\section*{Most favourable reaction enthalpy at given reaction entropy}

\subsection*{Statement}

A solid A is carried through a closed tube by a gas B, which binds it as a gaseous compound C:
\begin{equation}
\mathrm{A(solid)}+\mathrm{B(gas)}\rightleftharpoons\mathrm{C(gas)} .
\label{eq:reaction}
\end{equation}
Let $\Delta H$ and $\Delta S$ be the standard molar enthalpy and entropy of the reaction from left to right at the mean temperature $T$, and let $R$ be the gas constant. Define the dimensionless quantities
\begin{equation}
h=\frac{\Delta H}{RT},\qquad s=\frac{\Delta S}{R}.
\label{eq:defs}
\end{equation}
One end of the tube is at $T+\Delta T/2$, the other at $T-\Delta T/2$, with $\Delta T>0$, and the distance between them is $L$. The molar flux $J$ of A is counted positive from the hot end to the cold end. Under the premises listed below, and to first order in $\Delta T$,
\begin{equation}
J=J_0\,F(h,s),\qquad J_0=\frac{DP\,\Delta T}{RT^2L},\qquad
F(h,s)=\frac{h}{4\cosh^2\!\left(\frac{h-s}{2}\right)},
\label{eq:flux}
\end{equation}
where $P$ is the total pressure and $D$ the diffusion coefficient of the gas pair B and C.

Let $h$ vary while $s$, $T$, $P$, $D$, $L$ and $\Delta T$ are fixed. The magnitude of the flux then has one maximum for $h>0$ and one for $h<0$. Both satisfy
\begin{equation}
h\tanh\!\left(\frac{h-s}{2}\right)=1 .
\label{eq:optimum}
\end{equation}
Call the positive root $h_+$ and the negative root $h_-$. For $s>0$ the larger of the two maxima is at $h_+$, for $s<0$ it is at $h_-$, and for $s=0$ the two are equal, with $\Delta H=\pm$1.543$\,RT$. At either root the flux and the mole fraction $x$ of C at the mean temperature are
\begin{equation}
F=\frac14\left(h-\frac1h\right),\qquad x=\frac12\left(1-\frac1h\right).
\label{eq:values}
\end{equation}

The roots and the corresponding values of $F$ for four reaction entropies are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $h_+$ & $F(h_+,s)$ & $h_-$ & $|F(h_-,s)|$\\
\hline
0 & 1.5434 & 0.2239 & $-$1.5434 & 0.2239\\
2 & 2.7593 & 0.5992 & $-$1.0949 & 0.0454\\
4 & 4.4565 & 1.0580 & $-$1.0134 & 0.0066\\
6 & 6.3192 & 1.5402 & $-$1.0018 & 0.0009\\
\hline
\end{tabular}
\end{center}

\subsection*{Premises}

\begin{enumerate}
\item The solid is pure and has unit activity. B and C are ideal gases and the only gaseous species.
\item Reaction (\ref{eq:reaction}) is at equilibrium at each end of the tube. Between the ends no reaction takes place.
\item The total pressure $P$ is uniform, the cross-section of the tube is constant, and the state is steady.
\item The gas moves in one dimension by ordinary diffusion and by the net flow that the reactions at the ends impose. Thermal diffusion and convection are left out.
\item All temperatures in the tube lie between those of its ends. The coefficient $D$ is a smooth function of temperature, does not depend on composition, and is the same for all the reactions compared.
\item The temperature difference is small, so that $J$ is kept to first order in $\Delta T$.
\end{enumerate}

\subsection*{Proof of the flux formula}

\paragraph{Equilibrium composition.}
The equilibrium constant of (\ref{eq:reaction}) is the ratio of the partial pressures, because the activity of the solid is one and the standard pressure cancels between the two gases:
\begin{equation}
K=\frac{p_{\mathrm C}}{p_{\mathrm B}}=\exp\!\left(-\frac{\Delta H-T\Delta S}{RT}\right)=e^{\,s-h}.
\label{eq:K}
\end{equation}
With $p_{\mathrm B}+p_{\mathrm C}=P$, the mole fraction of C is
\begin{equation}
x=\frac{p_{\mathrm C}}{P}=\frac{K}{1+K}.
\label{eq:x}
\end{equation}

\paragraph{Change of composition with temperature.}
The van 't Hoff equation, $d\ln K/dT=\Delta H/(RT^2)$, holds with the value of $\Delta H$ at the temperature considered. In the notation of (\ref{eq:defs}) it reads $dK/dT=Kh/T$. Differentiating (\ref{eq:x}) gives
\begin{equation}
\frac{dx}{dT}=\frac{1}{(1+K)^2}\frac{dK}{dT}
=\frac{h}{T}\,\frac{K}{(1+K)^2}.
\label{eq:dxdT}
\end{equation}
Division of numerator and denominator by $K$ turns the last fraction into a hyperbolic function:
\begin{equation}
\frac{K}{(1+K)^2}=\frac{1}{\left(K^{1/2}+K^{-1/2}\right)^2}
=\frac{1}{4\cosh^2\!\left(\frac{h-s}{2}\right)},
\label{eq:cosh}
\end{equation}
since $K^{1/2}=e^{(s-h)/2}$ and the hyperbolic cosine is even. Hence $dx/dT=F(h,s)/T$.

\paragraph{Diffusion.}
Let $z$ run from the hot end, $z=0$, to the cold end, $z=L$, and let $N_{\mathrm B}$ and $N_{\mathrm C}$ be the molar fluxes in this direction. Each mole of C that decomposes at one end releases one mole of B, and each mole of C formed at the other end consumes one. In the steady state therefore $N_{\mathrm B}=-N_{\mathrm C}$, and both are independent of $z$. Fick's law for a binary gas with total concentration $c=P/(RT)$, taken at the local temperature, is
\begin{equation}
N_{\mathrm C}=x\,(N_{\mathrm B}+N_{\mathrm C})-cD\,\frac{dx}{dz}.
\label{eq:fick}
\end{equation}
The first term vanishes. Since one mole of C carries one mole of A, $J=N_{\mathrm C}$. Division by $cD$ and integration over the tube yield
\begin{equation}
J\int_0^L\frac{dz}{cD}=x_{\mathrm{hot}}-x_{\mathrm{cold}} .
\label{eq:integrated}
\end{equation}

\paragraph{First order in the temperature difference.}
The right-hand side of (\ref{eq:integrated}) is $\Delta T\,dx/dT$ plus terms of higher order, with the derivative taken at the mean temperature. It is thus itself of first order. On the left, $1/(cD)$ differs from its value at the mean temperature by an amount of first order at most, and this difference changes $J$ in second order. To first order the integral may therefore be replaced by $L/(cD)$ at the mean temperature, so that
\begin{equation}
J=\frac{cD}{L}\,\Delta T\,\frac{dx}{dT}
=\frac{P}{RT}\,\frac{D}{L}\,\frac{\Delta T}{T}\,F(h,s).
\label{eq:J}
\end{equation}
This is (\ref{eq:flux}). The sign of $J$ is the sign of $h$: an endothermic reaction carries the solid from hot to cold, an exothermic one from cold to hot.

\subsection*{Proof of the optimum condition}

\paragraph{Positive enthalpies.}
For $h>0$ the function $F$ is positive, and its logarithm has its maximum at the same place. The derivatives of the logarithm are
\begin{equation}
\frac{\partial\ln F}{\partial h}=\frac1h-\tanh\!\left(\frac{h-s}{2}\right),
\label{eq:first}
\end{equation}
\begin{equation}
\frac{\partial^2\ln F}{\partial h^2}=-\frac1{h^2}-\frac{1}{2\cosh^2\!\left(\frac{h-s}{2}\right)}<0 .
\label{eq:second}
\end{equation}
By (\ref{eq:second}) the first derivative decreases strictly. It tends to $+\infty$ as $h\to0^+$ and to $-1$ as $h\to\infty$. It therefore has one zero $h_+$, and $F$ rises before it and falls after it. Setting (\ref{eq:first}) to zero gives (\ref{eq:optimum}). Because a hyperbolic tangent is smaller than one, $1/h_+<1$, that is, $h_+>1$.

\paragraph{Negative enthalpies.}
Replacing $h$ by $-h$ and $s$ by $-s$ in (\ref{eq:flux}) reverses the sign of $F$ and leaves its magnitude unchanged:
\begin{equation}
F(-h,-s)=-F(h,s).
\label{eq:symmetry}
\end{equation}
The maximum of $|F|$ over negative $h$ at entropy $s$ is thus the mirror image of the maximum over positive $h$ at entropy $-s$. It follows that there is one such maximum, that $h_-(s)=-h_+(-s)$, and that $h_-<-1$. Condition (\ref{eq:optimum}) keeps its form under the same replacement, since both of its factors change sign. At $h=0$ the flux is zero, so no further candidate exists.

\paragraph{Which maximum is larger.}
Let $s>0$ and $g>0$. Then $|g-s|<g+s$, and since the hyperbolic cosine grows with the magnitude of its argument,
\begin{equation}
|F(-g,s)|=\frac{g}{4\cosh^2\!\left(\frac{g+s}{2}\right)}
<\frac{g}{4\cosh^2\!\left(\frac{g-s}{2}\right)}=F(g,s).
\label{eq:compare}
\end{equation}
Every exothermic reaction is surpassed by the endothermic one with the opposite enthalpy and the same entropy. Choosing $g=-h_-$ gives $|F(h_-,s)|<F(-h_-,s)\le F(h_+,s)$. For $s<0$ the order is reversed by (\ref{eq:symmetry}), and for $s=0$ the two sides of (\ref{eq:compare}) are equal.

\subsection*{Explicit form and consequences}

\paragraph{Entropy as a function of the optimum enthalpy.}
Write $u=h-s$. The identity $\tanh(u/2)=(e^u-1)/(e^u+1)$ turns (\ref{eq:optimum}) into $h(e^u-1)=e^u+1$, and hence
\begin{equation}
e^{\,h-s}=\frac{h+1}{h-1},\qquad
s=h-\ln\frac{h+1}{h-1}\qquad(|h|>1).
\label{eq:explicit}
\end{equation}
The condition is transcendental in $h$ but explicit in $s$. A curve of optimum enthalpy against entropy can be drawn from (\ref{eq:explicit}) without solving an equation: choose $h$, compute $s$.

\paragraph{Composition and flux at the optimum.}
From (\ref{eq:K}) and (\ref{eq:explicit}), $K=(h-1)/(h+1)$. Then $1+K=2h/(h+1)$, and (\ref{eq:x}) gives $x=(h-1)/(2h)$. The mole fraction of B is $1-x=(h+1)/(2h)$. Since $K/(1+K)^2=x(1-x)$,
\begin{equation}
F=h\,x(1-x)=\frac{h^2-1}{4h},
\label{eq:Fopt}
\end{equation}
which completes the proof of (\ref{eq:values}). At $h_+$ the gas contains less C than B, at $h_-$ more.

\paragraph{Gibbs energy at the optimum.}
The standard Gibbs energy of reaction is $\Delta G=\Delta H-T\Delta S=RT(h-s)$. By (\ref{eq:explicit}) its value at the optimum is
\begin{equation}
\Delta G=RT\ln\frac{h+1}{h-1}.
\label{eq:G}
\end{equation}
It is positive at $h_+$ and negative at $h_-$. The condition $\Delta G=0$ belongs to a different question. If $h$ is fixed and $s$ is varied, $|F|$ is largest where the hyperbolic cosine is smallest, at $s=h$. If $s>0$ is fixed and $h$ is varied, the factor $h$ in $F$ is still growing at $h=s$, where the hyperbolic cosine is stationary. The maximum is then shifted to a larger enthalpy.

\paragraph{Response to a change of entropy.}
Differentiation of (\ref{eq:explicit}) gives $ds/dh=1+2/(h^2-1)$, so that along either branch
\begin{equation}
\frac{dh}{ds}=\frac{h^2-1}{h^2+1},\qquad 0<\frac{dh}{ds}<1 .
\label{eq:response}
\end{equation}
A rise of the reaction entropy by $\delta$ raises the most favourable enthalpy by less than $T\delta$. By (\ref{eq:Fopt}), $dF/dh=(1+1/h^2)/4$ along the branch. The product with (\ref{eq:response}) is
\begin{equation}
\frac{dF}{ds}=\frac14\left(1-\frac1{h^2}\right)>0 .
\label{eq:Fs}
\end{equation}
On the positive branch a larger entropy thus permits a larger maximum flux. On the negative branch $F$ is negative and approaches zero, so the maximum magnitude decreases.

This response of the two optima to a change of entropy is shown by the reduced flux $F(h,s)$, plotted against $h$ with $s$ held at 0, 2, 4 and 6; the points mark the roots $h_+$ and $h_-$ of (\ref{eq:optimum}). As $s$ rises, the maximum at positive $h$ grows and moves to larger enthalpies, while the extremum at negative $h$ shrinks towards zero.

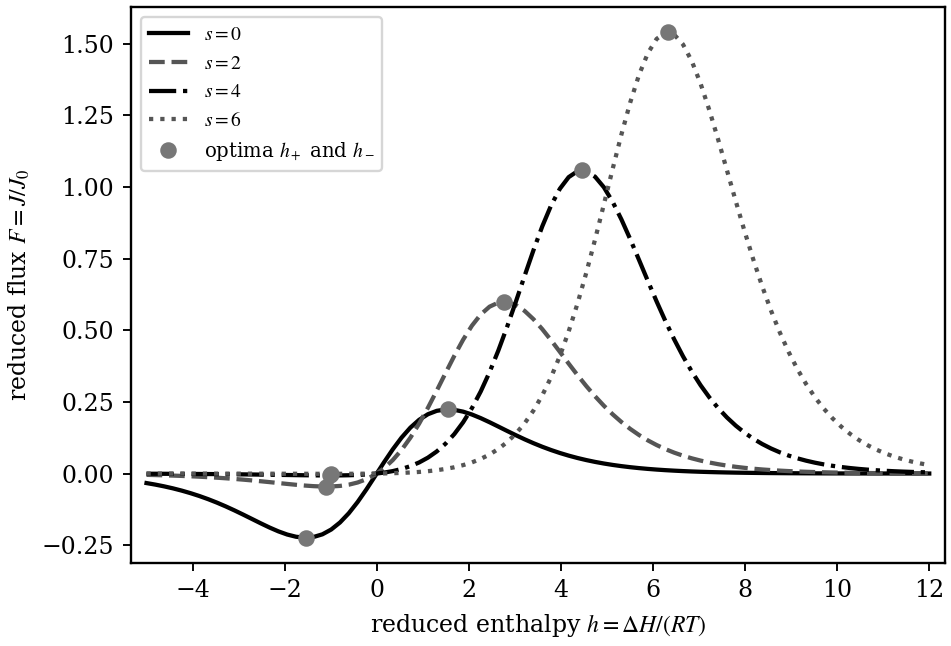

\paragraph{Bounds for the positive root.}
For $h>1$ the series
\begin{equation}
\ln\frac{h+1}{h-1}=2\left(\frac1h+\frac1{3h^3}+\frac1{5h^5}+\cdots\right)
\label{eq:series}
\end{equation}
has positive terms, so (\ref{eq:explicit}) implies $h_+-s>2/h_+$, or $h_+^2-sh_+-2>0$. Since $h_+$ is positive, it exceeds the positive zero of this quadratic:
\begin{equation}
h_+>h_a,\qquad h_a=\frac{s+\sqrt{s^2+8}}{2}.
\label{eq:lower}
\end{equation}
For $s\ge0$ one has $h_a\ge\sqrt2>1$. The logarithm in (\ref{eq:series}) decreases with $h$, and its value at $h_a$ therefore exceeds its value at $h_+$. This gives the upper bound
\begin{equation}
h_+<s+\ln\frac{h_a+1}{h_a-1}\qquad(s\ge0).
\label{eq:upper}
\end{equation}

\paragraph{Loss away from the optimum.}
At the optimum $\tanh^2(u/2)=1/h^2$, and thus $1/\cosh^2(u/2)=1-1/h^2$. Insertion into (\ref{eq:second}) gives the curvature $-(h^2+1)/(2h^2)$. For a reaction whose reduced enthalpy differs from the optimum value $h$ by $\varepsilon$, Taylor's theorem yields
\begin{equation}
\ln\frac{F(h+\varepsilon,s)}{F(h,s)}=-\frac{h^2+1}{4h^2}\,\varepsilon^2+O(\varepsilon^3).
\label{eq:loss}
\end{equation}

\subsection*{Illustration: an oxide carried by water vapour}

Consider a model oxide MO$_3$ that water vapour converts into a gaseous hydroxide,
\begin{equation}
\mathrm{MO_3(solid)}+\mathrm{H_2O(gas)}\rightleftharpoons\mathrm{MO_2(OH)_2(gas)} .
\label{eq:oxide}
\end{equation}
This has the form of (\ref{eq:reaction}), with water as B and the hydroxide as C. The mean temperature is 1300 K, the total pressure 1 atm, the temperature difference 20 K and the length 10 cm. The reaction entropy is assumed to be 50 J/(mol K), and the diffusion coefficient is assumed to be 1.5 cm$^2$/s. The results belong to this model.

\paragraph{Optimum enthalpy.}
The reduced entropy is $s=$ 6.014. The bounds (\ref{eq:lower}) and (\ref{eq:upper}) enclose the positive root between 6.3296 and 6.3323, and the solution of (\ref{eq:optimum}) is $h_+=$ 6.3321. The most favourable reaction enthalpy is therefore
\[
\Delta H=h_+RT,\quad\mbox{that is, 68.44 kJ/mol.}
\]
The reaction is endothermic, and the oxide moves from the hot end to the cold end. The standard Gibbs energy of reaction at the mean temperature is 3.44 kJ/mol, and the mole fraction of the hydroxide there is 0.421.

\paragraph{Flux.}
Equation (\ref{eq:values}) gives $F=$ 1.544. With $J_0=$ 2.16 × 10⁻⁴ mol/(m$^2$ s), the largest flux is 3.34 × 10⁻⁴ mol/(m$^2$ s). The first-order difference of the mole fraction between the ends is $F\Delta T/T=$ 0.02375. Evaluating (\ref{eq:x}) at the two end temperatures, with $\Delta H$ and $\Delta S$ held constant, gives 0.02374.

\paragraph{Other enthalpies at the same entropy.}
A reaction enthalpy 25 kJ/mol above the optimum reduces the flux to 0.351 of its largest value, and one 25 kJ/mol below the optimum reduces it to 0.275. The choice $\Delta G=0$, or $h=s$, gives the fraction 0.974. The best exothermic reaction has $h_-=-$1.0018, or $\Delta H=-$10.83 kJ/mol. It carries the oxide from cold to hot, with a flux whose magnitude is 5.82 × 10⁻⁴ of that at $h_+$.